# The Andersen force theorem and the coupling across a Co/Cu/Co spacer

## 1. The system and the claim

Take a finite Co/Cu/Co trilayer whose layers are normal to the $z$ axis. The plane $z=0$, called the cut $C$, lies in the Cu spacer and passes through no nucleus. It divides space into a left half $L$ ($z<0$) and a right half $R$ ($z>0$). Move every nucleus of $R$ a distance $\lambda>0$ along $z$ and let the electrons relax. We want the change $\Delta E$ of the total energy to first order in $\lambda$. The sign $\simeq$ means equality up to terms that vanish faster than $\lambda$. At each **Predict**, work out an answer before reading on.

Four premises hold in both derivations.

1. The nuclei are classical point charges at prescribed positions. The electrons are nonrelativistic and at zero temperature, their spins are collinear ($\sigma=\uparrow,\downarrow$), and their number $N$ is fixed.
2. Exchange and correlation are local: $E_{xc}=\int e_{xc}(n_\uparrow,n_\downarrow)\,d^3r$. The energy per volume $e_{xc}$ is smooth at positive densities and vanishes with the density.
3. The $N$ lowest spin orbitals are occupied. They are bound, and a gap separates them from the empty ones.
4. The self-consistent solution lies on a branch that is differentiable in $\lambda$. Apart from the rigid motion of the Coulomb singularities with their nuclei, its densities and potentials change by amounts of order $\lambda$.

With $m$ the electron mass, the Kohn-Sham equations are

$$\Big[-\frac{\hbar^2}{2m}\nabla^2+v_\sigma\Big]\psi_{i\sigma}=\varepsilon_{i\sigma}\psi_{i\sigma},\qquad n_\sigma=\sum_{i}^{\rm occ}|\psi_{i\sigma}|^2,\qquad v_\sigma=v_{es}+v_{xc,\sigma}.\tag{1}$$

Here $v_{xc,\sigma}=\partial e_{xc}/\partial n_\sigma$, and $n=n_\uparrow+n_\downarrow$ is the total density. Let $U$ be the classical Coulomb energy of the nuclei and the electron cloud together, without the self-energies of the point nuclei. Then $v_{es}=\delta U/\delta n$ is the electrostatic potential energy of one electron, with its zero at infinity. Write $S[v]$ for the sum of the $N$ lowest eigenvalues of a potential $v$, and abbreviate $\langle n,v\rangle=\sum_\sigma\int n_\sigma v_\sigma\,d^3r$.

> **Predict.** What must be added to $S$ to obtain the total energy?

Multiply the eigenvalue equation by $\psi_{i\sigma}^*$, integrate, and sum over the occupied orbitals. This shows that the kinetic energy is $S-\langle n,v\rangle$, so

$$E=S[v]-\langle n,v\rangle+U+E_{xc}.\tag{2}$$

The last three terms are the double-counting correction, with the repulsion between the nuclei included.

Both routes need the response of $S$ to a change of potential. First-order perturbation theory shifts each level by the expectation value of $\delta v$. By premise 3 no level enters or leaves the occupied set, so

$$\delta S=\langle n^{\rm out},\delta v\rangle,\tag{3}$$

where $n^{\rm out}$ is the density of the $N$ lowest orbitals of the potential being varied. Degeneracies among occupied levels leave (3) unchanged, because their summed shift is a trace. A bounded change $b(x,y)$ confined to a slit of width $\lambda$ at the cut acts as a sheet potential of strength $\lambda b$. Since the density is continuous, it changes $S$ by $\lambda\int_C nb\,dA$.

### The frozen potential and the frozen charges

From here on, unmarked densities and potentials are the self-consistent ones at $\lambda=0$. Cut the potential along $C$ and carry its right part along with the nuclei. A slit opens, which we fill with a bounded, spin-independent function $w(x,y)$:

$$v^f_\sigma(x,y,z)=\begin{cases}v_\sigma(x,y,z),&z<0,\\ w(x,y),&0<z<\lambda,\\ v_\sigma(x,y,z-\lambda),&z>\lambda.\end{cases}\tag{4}$$

Define $\Delta S_f=S[v^f]-S[v]$. It takes one solution of the eigenvalue problem in $v^f$, with no iteration.

Cut the charge in the same way. Translate the nuclei and the electron cloud of $R$ rigidly, and leave the slit empty. Call the resulting change of Coulomb energy $\Delta U_f$. The Coulomb energy within each half is unchanged, so $\Delta U_f$ is the change of the interaction between the halves.

> **Predict.** Can $\Delta E\simeq\Delta S_f+\Delta U_f$ hold for every filling $w$?

It cannot. Changing $w$ by $\delta w$ changes $\Delta S_f$ by $\lambda\int_C n\,\delta w\,dA$, while neither $\Delta E$ nor $\Delta U_f$ contains $w$. The statement we shall prove is

$$\Delta E\simeq\Delta S_f+\Delta U_f+\lambda\int_C\big[e_{xc}+n\,(v_{es}-w)\big]\,dA.\tag{5}$$

Choosing $w$ so that the integrand vanishes gives the **Andersen force theorem**:

$$\boxed{\;\Delta E\simeq\Delta S_f+\Delta U_f\quad\text{for}\quad w=\Big(v_{es}+\frac{e_{xc}}{n}\Big)_{z=0}\;}\tag{6}$$

## 2. First route: a stationary energy expression

The plan is to show that (2) is insensitive to first-order errors in the density and the potential, and then to insert frozen quantities in place of the relaxed ones.

### Step 1. Let density and potential vary independently

For any trial densities $\tilde n_\sigma$ and trial potentials $\tilde v_\sigma$, define

$$G_\lambda[\tilde n,\tilde v]=S[\tilde v]-\langle\tilde n,\tilde v\rangle+U_\lambda[\tilde n]+E_{xc}[\tilde n],\tag{7}$$

where $U_\lambda$ has the nuclei at their displaced positions. The two arguments need not be related by (1). At the relaxed solution $(n^\lambda,v^\lambda)$, equation (2) gives $G_\lambda=E(\lambda)$.

> **Predict.** Vary both arguments. Which term cancels the change of $S$, and which terms cancel the changes of $U_\lambda$ and $E_{xc}$?

The four terms of (7) change by $\langle n^{\rm out},\delta\tilde v\rangle$, by $-\langle\tilde n,\delta\tilde v\rangle-\langle\delta\tilde n,\tilde v\rangle$, by $\langle\delta\tilde n,v_{es}[\tilde n]\rangle$ and by $\langle\delta\tilde n,v_{xc}[\tilde n]\rangle$. Collecting them,

$$\delta G_\lambda=\langle n^{\rm out}-\tilde n,\delta\tilde v\rangle+\big\langle\delta\tilde n,\,v_{es}[\tilde n]+v_{xc}[\tilde n]-\tilde v\big\rangle.\tag{8}$$

At the relaxed solution the first bracket vanishes because the orbitals reproduce the density. The second vanishes because the density reproduces the potential. The two parts of the variation of $-\langle\tilde n,\tilde v\rangle$ thus cancel all the other changes. This is the cancellation between self-consistent relaxation and double counting.

### Step 2. Choose a convenient trial pair

Equation (8) lets us use any pair that differs from $(n^\lambda,v^\lambda)$ by order $\lambda$.

> **Predict.** Does the frozen density with an empty slit qualify?

It does not, because inside the slit it misses the whole density. Since $e_{xc}$ is nonlinear, that error cannot be treated by linearizing in $\delta\tilde n$. We therefore build a continuous pair $(n^c,v^c)$. Outside the slit it consists of the rigidly displaced pieces of $n_\sigma$ and $v_\sigma$. Inside the slit it repeats their values on the cut, $n_\sigma(x,y,0)$ and $v_\sigma(x,y,0)$.

This pair carries the Coulomb singularities to the displaced nuclei, and by premise 4 it differs from the relaxed pair by order $\lambda$. Hence

$$E(\lambda)\simeq G_\lambda[n^c,v^c].\tag{9}$$

> **Predict.** The density $n^c$ holds $N+\lambda\int_C n\,dA$ electrons. Does that spoil (9)?

No. The second bracket of (8) vanishes point by point, so it vanishes for variations that change the integral of $\tilde n$ as well. The condition of fixed $N$ is carried by $S$, which sums the same number of levels for every trial potential.

### Step 3. Evaluate the four terms

> **Predict.** Which of the terms in (7) receive their whole change from the slit?

Both $\langle n^c,v^c\rangle$ and $E_{xc}[n^c]$ are integrals of local quantities. Over $z<0$ nothing has changed. Over $z>\lambda$ the substitution $z\to z+\lambda$ restores the original integral over $R$. What remains is the slit:

$$\Delta\langle n,v\rangle=\lambda\int_C\sum_\sigma n_\sigma v_\sigma\,dA,\qquad \Delta E_{xc}=\lambda\int_C e_{xc}\,dA.\tag{10}$$

The charge described by $n^c$ and the displaced nuclei consists of the two frozen halves and a sheet of $\lambda n$ electrons per area. The sheet sits in the potential $v_{es}$, up to a correction that vanishes with $\lambda$, and its self-energy is of order $\lambda^2$. Therefore

$$\Delta U\simeq\Delta U_f+\lambda\int_C n\,v_{es}\,dA.\tag{11}$$

Finally, $v^c_\sigma$ and $v^f_\sigma$ agree outside the slit and differ by $v_\sigma-w$ inside it. The sheet form of (3), applied to each spin, gives

$$S[v^c]-S[v]\simeq\Delta S_f+\lambda\int_C\Big(\sum_\sigma n_\sigma v_\sigma-nw\Big)dA.\tag{12}$$

### Step 4. Add

> **Predict.** Combine (10), (11) and (12) with the signs of (7). Which surface term drops out?

The integral of $\sum_\sigma n_\sigma v_\sigma$ enters with a plus sign from (12) and a minus sign from (10). The rest is

$$\Delta E\simeq\Delta S_f+\Delta U_f+\lambda\int_C\big[e_{xc}+n\,v_{es}-nw\big]\,dA,$$

which is (5). The filling in (6) removes the integral, and the first derivation is complete.

## 3. Second route: a balance of forces

This route uses neither the double-counting formula (2) nor a trial density. It expresses the slopes of $E$, $S_f$ and $U_f$ as forces in the undisplaced system and compares them. All derivatives with respect to $\lambda$ are taken as $\lambda\to0^+$, and all forces are $z$ components.

### Step 1. The slope of the total energy

The Hellmann-Feynman theorem applies to a self-consistent solution of (1) on a differentiable branch at fixed $N$. It states that the derivative of the energy with respect to a nuclear position is minus the electrostatic force on that nucleus. Summing over the nuclei that move,

$$\frac{dE}{d\lambda}=-F_{\rm nuc},\tag{13}$$

where $F_{\rm nuc}$ is the force on the nuclei of $R$ from the electron cloud and all other nuclei.

### Step 2. The slope of the eigenvalue sum

> **Predict.** Write $v^f_\sigma-v_\sigma$ to first order. What sign does the gradient carry?

A function shifted to the right changes by $-\lambda\,\partial_zv_\sigma$. In the slit the change is $w-v_\sigma$, and in $L$ it is zero. Equation (3) then gives

$$\frac{dS_f}{d\lambda}=-\sum_\sigma\int_R n_\sigma\,\partial_zv_\sigma\,d^3r+\int_C\Big(nw-\sum_\sigma n_\sigma v_\sigma\Big)dA.\tag{14}$$

The volume integral exists, since the gradient grows as the inverse square of the distance from a nucleus, which is integrable in three dimensions.

Now split $v_\sigma=v_{es}+v_{xc,\sigma}$. The electrostatic part of the volume term is

$$F_{\rm el}=-\int_R n\,\partial_zv_{es}\,d^3r,$$

the electrostatic force on the electrons in $R$.

### Step 3. The exchange-correlation force

> **Predict.** The remaining integrand is $\sum_\sigma n_\sigma\partial_zv_{xc,\sigma}$. Can you write it as the derivative of one function?

Define the exchange-correlation pressure

$$p_{xc}=\sum_\sigma n_\sigma v_{xc,\sigma}-e_{xc}.$$

By the chain rule, $\partial_ze_{xc}=\sum_\sigma v_{xc,\sigma}\,\partial_zn_\sigma$. This cancels half of the terms from the product rule and leaves $\partial_zp_{xc}=\sum_\sigma n_\sigma\partial_zv_{xc,\sigma}$. Integrate from the cut to $z=+\infty$, where the density and $p_{xc}$ vanish:

$$-\sum_\sigma\int_R n_\sigma\,\partial_zv_{xc,\sigma}\,d^3r=\int_C p_{xc}\,dA.\tag{15}$$

Insert (15) in (14). The sum $\sum_\sigma n_\sigma v_{xc,\sigma}$ in $p_{xc}$ cancels the same sum in the slit term, so

$$\frac{dS_f}{d\lambda}=F_{\rm el}-\int_C\big[e_{xc}+n\,(v_{es}-w)\big]\,dA.\tag{16}$$

### Step 4. The slope of the frozen Coulomb energy

> **Predict.** Both $F_{\rm el}$ and $F_{\rm nuc}$ contain forces from charges within $R$. What survives in their sum?

Coulomb forces obey Newton's third law, so the forces between charges within $R$ cancel in pairs. The sum $F_{\rm el}+F_{\rm nuc}$ is therefore the force that the charge of $L$ exerts on the charge of $R$. Translating $R$ rigidly against this force changes the interaction energy at the rate

$$\frac{dU_f}{d\lambda}=-F_{\rm el}-F_{\rm nuc}.\tag{17}$$

### Step 5. Add

> **Predict.** Add (16) and (17). Which force is left?

The force on the electrons cancels:

$$\frac{dS_f}{d\lambda}+\frac{dU_f}{d\lambda}=-F_{\rm nuc}-\int_C\big[e_{xc}+n\,(v_{es}-w)\big]\,dA.$$

By (13), $-F_{\rm nuc}$ is $dE/d\lambda$. Moving the integral to the other side and multiplying by $\lambda$ gives (5), and the prescribed filling gives (6). This completes the second derivation.

## 4. What each route assumes

> **Predict.** For each route, find the step that fails without self-consistency and the step that fails without locality.

| Ingredient | First route | Second route |
|---|---|---|
| Self-consistency | Makes both brackets in (8) vanish | Gives (13) and the split of $v_\sigma$ |
| Fixed $N$ and a gap | Give the variation of $S$ in (8) and (12) | Give (13) and (14) |
| Differentiable branch | Keeps the trial pair within order $\lambda$ of the relaxed pair | Lets the Hellmann-Feynman theorem be applied |
| Local $e_{xc}$ | Confines the change of $E_{xc}$ to the slit | Makes the force density a gradient in (15) |
| Coulomb interaction | Leaves the energy within each half unchanged | Makes the internal forces cancel in (17) |

**The first route** assumes that $G_\lambda$ is differentiable about the relaxed solution. It needs no force on a nucleus and no spatial gradient of the potential. Its Step 1 uses neither locality nor a translation. For any differentiable $E_{xc}$, any small displacement of the nuclei at fixed $N$, and any trial pair that starts at the unperturbed solution and stays within first order of the relaxed one, it therefore gives

$$\Delta E\simeq\Delta S+\Delta U+\Delta\big(E_{xc}-\langle\tilde n,\tilde v\rangle\big),\tag{18}$$

with every change evaluated on the trial pair. Locality and rigid displacement are what reduce the last term to an integral over the cut.

**The second route** assumes the Hellmann-Feynman theorem and a perturbation that is a translation, so that the change of potential is a gradient. It also needs $e_{xc}$ to have no explicit dependence on position and $p_{xc}$ to vanish far away. In return it identifies each term. With the filling (6), the slope of the eigenvalue sum is $F_{\rm el}$, by (16). By (17), this is the whole slope of the energy if and only if the two halves exert no net Coulomb force on each other.

Both routes give the first derivative of the energy at the configuration whose potential was frozen. A finite displacement is obtained by integrating that derivative, with the potential frozen anew at each separation.

## 5. A solvable test of the filling

Take one electron on a line, with $\hbar=m=1$, no nuclei and no Coulomb energy. Assume the model function $e_{xc}=-gn^2/2$ with $g>0$, so that $v=-gn$. Substitution shows that (1) has the normalized solution

$$\psi=\sqrt{\kappa/2}\;\operatorname{sech}\kappa(z-a),\qquad \kappa=g/2,\qquad \varepsilon=-\kappa^2/2,$$

for any center $a$. There is no nucleus to move, so $\Delta E=0$ and $\Delta U_f=0$.

> **Predict.** Which filling gives $dS_f/d\lambda=0$: zero, the potential on the cut, or $e_{xc}/n$?

Let $n_C$ be the density on the cut. The volume term of (14) is $g\int_0^\infty n\,n'\,dz=-gn_C^2/2$, and the slit term is $n_Cw+gn_C^2$. Their sum is

$$\frac{dS_f}{d\lambda}=n_C\Big(w+\frac{gn_C}{2}\Big).$$

The filling $w=0$ gives $+gn_C^2/2$, and the continuous filling $w=-gn_C$ gives $-gn_C^2/2$. The filling $w=e_{xc}/n=-gn_C/2$ gives zero, as (6) requires.

## 6. Interlayer coupling

Suppose the trilayer has two solutions that satisfy premises 1 to 4, one with the Co magnetizations parallel (P) and one with them antiparallel (AP). For layers of area $A$, define the coupling

$$J=\frac{E_{AP}-E_P}{A},$$

so that positive $J$ favors parallel alignment.

> **Predict.** Reversing a magnetization is not a change of order $\lambda$. How can the theorem still give information on $J$?

Apply it to each solution separately, with that solution's own frozen potential, frozen charges and filling, and subtract:

$$A\,\frac{dJ}{d\lambda}=\frac{d}{d\lambda}\big(S_f^{AP}-S_f^{P}\big)+\frac{d}{d\lambda}\big(U_f^{AP}-U_f^{P}\big).\tag{19}$$

Suppose the halves are laterally uniform, carry charges $\pm Q$, and are wide enough for edge fields to be dropped. In SI units each then produces a field of magnitude $|Q|/(2\epsilon_0A)$ at the other, whatever its profile along $z$. So $dU_f/d\lambda=Q^2/(2\epsilon_0A)$, and for neutral halves the eigenvalue sums carry the whole of (19).

### A model trilayer

Represent the spacer by free electrons with Fermi wave number $k_F$ and potential zero. Represent the magnetic layers by two sheets a distance $D$ apart, immersed in this gas, with potentials $u_{L\sigma}\,\delta(z+D/2)$ and $u_{R\sigma}\,\delta(z-D/2)$. Assume that there is no Coulomb energy, and that exchange and correlation reside in the sheets, each of which has an energy depending on its own spin densities.

Each sheet carries this local energy with it, so the first route applies, with $\Delta U_f=0$ and $w=0$. The frozen potential is the same pair of sheets at distance $D+\lambda$.

> **Predict.** If self-consistency makes the strengths $u$ depend on $D$, does $dE/dD$ contain $du/dD$?

It does not. The theorem gives $dE/dD=\partial S/\partial D$ at fixed strengths.

Expand $S$ to second order in the strengths, in a box with closed shells, and then let the box become infinite. Integrating (3) as the sheets are switched on gives the second-order term $\tfrac12\sum_\sigma\iint\delta v_\sigma\,\chi\,\delta v_\sigma$. Its kernel is the Lindhard response of a three-dimensional free-electron gas at zero temperature, which for one spin direction is

$$\chi(r)=-\frac{m}{16\pi^3\hbar^2}\,\frac{\sin 2k_Fr-2k_Fr\cos 2k_Fr}{r^4}.$$

The part involving both sheets occurs twice, which cancels the factor $\tfrac12$. In the integral over lateral distance $\rho$, use $r^2=\rho^2+D^2$ and $\rho\,d\rho=r\,dr$:

$$\frac{S_{LR}}{A}=\sum_\sigma u_{L\sigma}u_{R\sigma}\;2\pi\int_D^\infty r\,\chi(r)\,dr.\tag{20}$$

As a further premise, let each sheet have strength $-\gamma$ for its majority spin and $+\gamma$ for its minority spin, in both states and at every $D$. The spin sum in (20) is then $2\gamma^2$ for P and $-2\gamma^2$ for AP. Terms that involve one sheet or none are equal in the two states and cancel from $J$.

> **Predict.** Differentiate (20) at fixed strengths. Is any integral left?

None is, because $D$ appears as the lower limit. With $x=2k_FD$,

$$\frac{dJ}{dD}=8\pi\gamma^2D\,\chi(D)=-\frac{m\gamma^2}{2\pi^2\hbar^2}\,\frac{\sin x-x\cos x}{D^3}.\tag{21}$$

Integrate with $J\to0$ as $D\to\infty$. In terms of the sine integral $\operatorname{Si}(x)=\int_0^x(\sin t/t)\,dt$,

$$J=J_0\Big[\frac{\sin x-x\cos x}{x^2}+\frac{\pi}{2}-\operatorname{Si}(x)\Big],\qquad J_0=\frac{m\gamma^2k_F^2}{\pi^2\hbar^2}.\tag{22}$$

The derivative of the bracket is $-2(\sin x-x\cos x)/x^3$, which returns (21).

> **Predict.** The bracket contains $-\cos x/x$. Does the coupling decay as $1/D$?

Integration by parts gives $\pi/2-\operatorname{Si}(x)=\cos x/x+\sin x/x^2+O(x^{-3})$. The terms in $1/x$ cancel, and for large $x$ the leading term is

$$J\approx\frac{m\gamma^2}{2\pi^2\hbar^2}\,\frac{\sin 2k_FD}{D^2}.$$

The coupling oscillates with period $\pi/k_F$ inside an envelope that falls as $1/D^2$.

Expanding (22) for large $x$ leaves the leading term $J/J_0\approx 2\sin x/x^2$, which is plotted against $x=2k_FD$ with the full result and the envelope $\pm 2/x^2$, at fixed $k_F$ and $\gamma$. The two differ visibly for the thinnest spacers and draw together as $D$ grows. Each change of sign switches the favored state between P ($J>0$) and AP ($J<0$).

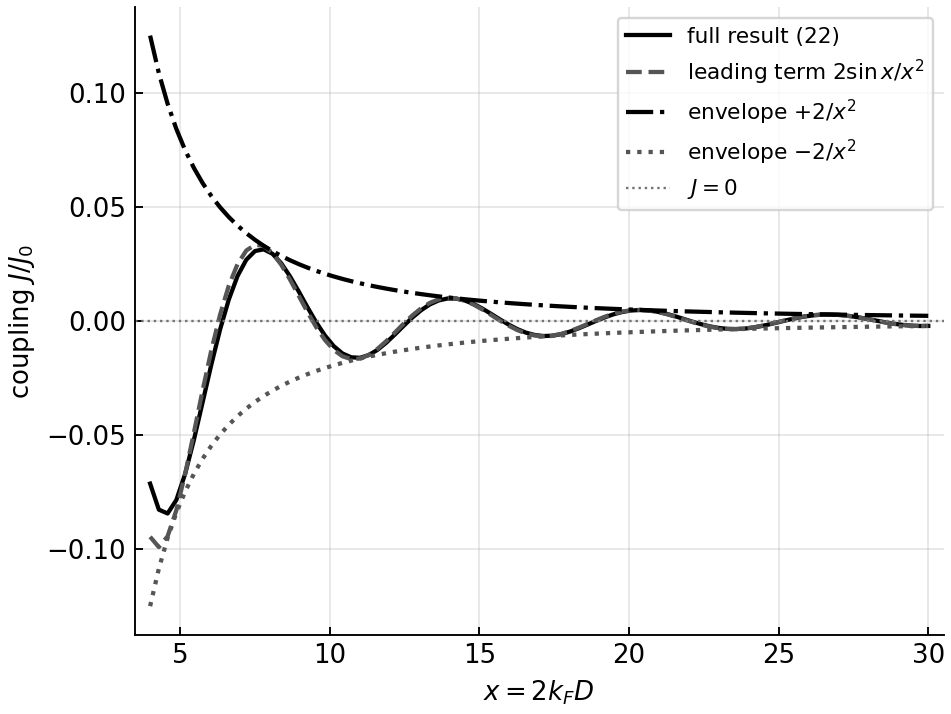

Take the assumed model parameters $k_F$ = 14 nm⁻¹ and $\gamma$ = 0.1 eV nm. They give $J_0$ = 418 mJ/m² and a period of 0.224 nm. Equations (21) and (22) then yield the following values, which belong to the model and not to real Co and Cu.

| $D$ (nm) | $dJ/dD$ (MPa) | $J$ (mJ/m²) | Favored state |
|---|---|---|---|
| 1.0 | −29.0 | 0.324 | P |
| 1.1 | 20.6 | −0.530 | AP |
| 1.2 | −12.4 | 0.616 | P |